\textbf{Lecturer.} Take spinless fermions on an open chain of $N$ sites with unit spacing and $t>\Delta>0$:
\begin{equation}
H=-\mu\sum_{j=1}^{N}c_j^\dagger c_j+\sum_{j=1}^{N-1}\left(-t\,c_j^\dagger c_{j+1}+\Delta\,c_jc_{j+1}+\mathrm{h.c.}\right).
\end{equation}
Start from $N=50$, $\Delta=0.05\,t$, $\mu=0$. How does the lowest excitation energy $\varepsilon$ respond when one parameter changes?

\textbf{Student.} It stays zero. The ends carry Majorana zero modes.

\textbf{Lecturer.} Check that. Write $c_j=(a_j+ib_j)/2$ with Hermitian $a_j,b_j$. Up to a constant, $H=-\frac{i}{2}\sum_{jl}a_jM_{jl}b_l$, where $M$ is tridiagonal with $M_{jj}=\mu$, $M_{j,j+1}=t-\Delta$, $M_{j+1,j}=t+\Delta$. The excitation energies are its singular values. On a ring, plane waves give
\begin{equation}
E_k=\sqrt{(2t\cos k+\mu)^2+4\Delta^2\sin^2k},
\end{equation}
so the gap closes at $|\mu|=2t$. On the open chain, $\sum_ju_ja_j$ commutes with $H$ if $u^TM=0$. Away from the ends, $u_j=x^j$ requires
\begin{equation}
(t+\Delta)x^2+\mu x+t-\Delta=0.
\end{equation}
The product of the roots lies between 0 and 1, and the polynomial equals $2t\pm\mu$ at $x=\pm1$. For $|\mu|<2t$ both roots therefore lie inside the unit circle, and a decaying combination satisfies $u_0=0$. For $|\mu|>2t$ one lies outside and the end mode is lost.

\textbf{Student.} Then I was right.

\textbf{Lecturer.} For a semi-infinite chain. A finite one also needs $u_{N+1}=0$. With $s=\sqrt{t^2-\Delta^2}$ and $|\mu|<2s$, the roots are $e^{-1/\xi\pm iq}$, so
\begin{equation}
u_j=e^{-j/\xi}\sin jq,\qquad \cos q=-\frac{\mu}{2s},\qquad \frac1\xi=\mathrm{artanh}\,\frac{\Delta}{t}.
\end{equation}
The mirror image $v_j=u_{N+1-j}$ gives the $b$ mode at the right end, and $u^TMv=-(t+\Delta)u_1u_{N+1}$. Assuming $N\gg\xi$, project onto these two modes and normalise by $\sum_{j=1}^\infty u_j^2$:
\begin{equation}
\varepsilon\simeq\frac{\Delta(4t^2-\mu^2)}{ts}\,e^{-(N+1)/\xi}\left|\frac{\sin(N+1)q}{\sin q}\right|.
\label{eq:split}
\end{equation}

\textbf{Student.} So doubling $\Delta$ raises $\varepsilon$: it stands in the prefactor.

\textbf{Lecturer.} It also roughly halves $\xi\simeq t/\Delta$. For $\Delta\ll t$ the net factor is $2e^{-(N+1)\Delta/t}=0.16$, a decrease. Adding 20 sites instead, about one decay length $\xi=20.0$, multiplies $\varepsilon$ by 0.37.

\textbf{Student.} Then one extra site hardly matters.

\textbf{Lecturer.} It removes the splitting. At $\mu=0$ we have $q=\pi/2$, so odd $N$ gives $u_{N+1}=0$: a zero mode, without any projection.

\textbf{Student.} At least a small $\mu$ is harmless, since $\xi$ does not contain it.

\textbf{Lecturer.} It shifts the phase. Zero modes occur at $\mu=-2s\cos[m\pi/(N+1)]$, $m=1,\dots,N$; our first positive one is at $0.0615\,t$. For our $N=50$ and $|\mu|,\Delta\ll t$, the factor is about $|\cos[(N+1)\mu/2t]|$. Expect a drop to 0.52 of the starting value at $\mu=0.04\,t$, then a recovery to 0.997 at $0.12\,t$.

\textbf{Student.} Your chain is just 2.5 decay lengths long. Why trust the projection?

\textbf{Lecturer.} Test it by diagonalising $M^TM$, whose smallest eigenvalue is $\varepsilon^2$. Energies are in units of $10^{-3}t$; the factor compares each diagonalised value with the starting one.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Eq.~\eqref{eq:split} & Diagonalised & Factor\\
\hline
none & 15.6 & 16.0 & 1\\
$\Delta=0.1\,t$ & 2.41 & 2.41 & 0.150\\
$N=70$ & 5.74 & 5.76 & 0.360\\
$N=51$ & 0 & 0 & 0\\
$\mu=0.04\,t$ & 8.15 & 8.24 & 0.514\\
$\mu=0.0615\,t$ & 0 & 0 & 0\\
$\mu=0.12\,t$ & 15.5 & 15.9 & 0.995\\
\hline
\end{tabular}
\end{center}

The nonzero energies agree within 3 percent and the predicted factors within 5 percent. Doubling the pairing lowers the envelope, while $\mu$ drives the splitting through zero and back.

The lowest excitation energy $\varepsilon$ from Eq.~\eqref{eq:split} is plotted against $\mu$, with diagonalised values from the table as points. For $N=50$ and $\Delta=0.05\,t$ it vanishes at $\mu=0.0615\,t$ and then recovers. Doubling $\Delta$ lowers the curve but hardly moves this zero, whereas lengthening the chain to $N=70$ lowers the envelope and also shifts the zero to smaller $\mu$.

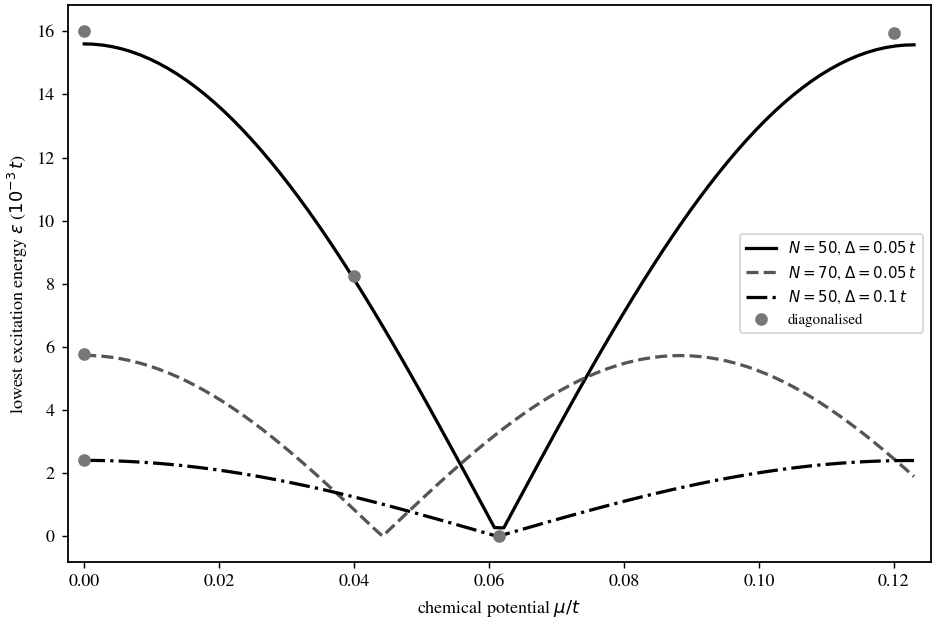

